# From carrier lifetime to light yield

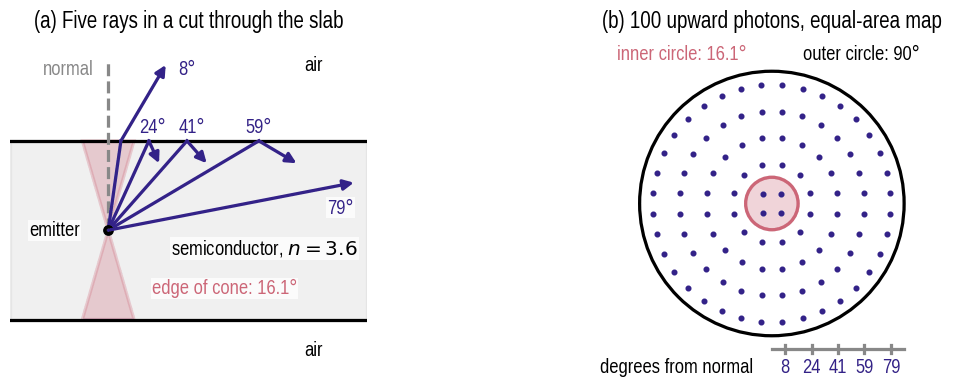

Laser cooling of a semiconductor depends on two efficiencies measured in different ways. The internal one, the chance that an electron-hole pair recombines by emitting light, can be inferred from carrier decay rates. The external one compares the photons that leave the sample with the pump photons absorbed. In a smooth slab, geometry links them.

Panel (a) shows why. The 8° ray gets out, but the 24° ray is turned back, and between parallel faces it meets every surface at the same angle. Panel (b) turns this into a probability: equal areas stand for equal solid angles, so for isotropic emission each dot is an equally likely direction. Count the dots inside the pink circle. The downward half is a mirror image, so that count is also the percentage of all emitted photons that can escape.

Suppose that every trapped photon is reabsorbed by the semiconductor and creates a new pair. Dividing 100 by your count then gives $M$, the mean number of emissions per escaping photon. If $\kappa$ is the number of nonradiative recombinations per emission, the external efficiency is

$$\eta_{\rm ext}=\frac{1}{1+M\kappa}.$$

Take an illustrative material with $\kappa=0.001$, an internal efficiency of 99.9 %. It is pumped at 1.400 eV and emits at a mean energy of 1.430 eV, so each escaping photon carries off 0.030 eV of heat. Each nonradiative event puts back 1.400 eV. Per escaping photon, that returns $M\times0.001\times1.400$ eV $=0.035$ eV, and the slab warms.

One more dot inside the circle would reverse the sign: the returned heat would fall to 0.028 eV. Parasitic absorption of pump or trapped light would raise the requirement.

A lifetime measurement alone therefore cannot certify a cooling material. The same crystal may heat as a polished slab and cool under a dome or with a textured surface that lets more of its light escape.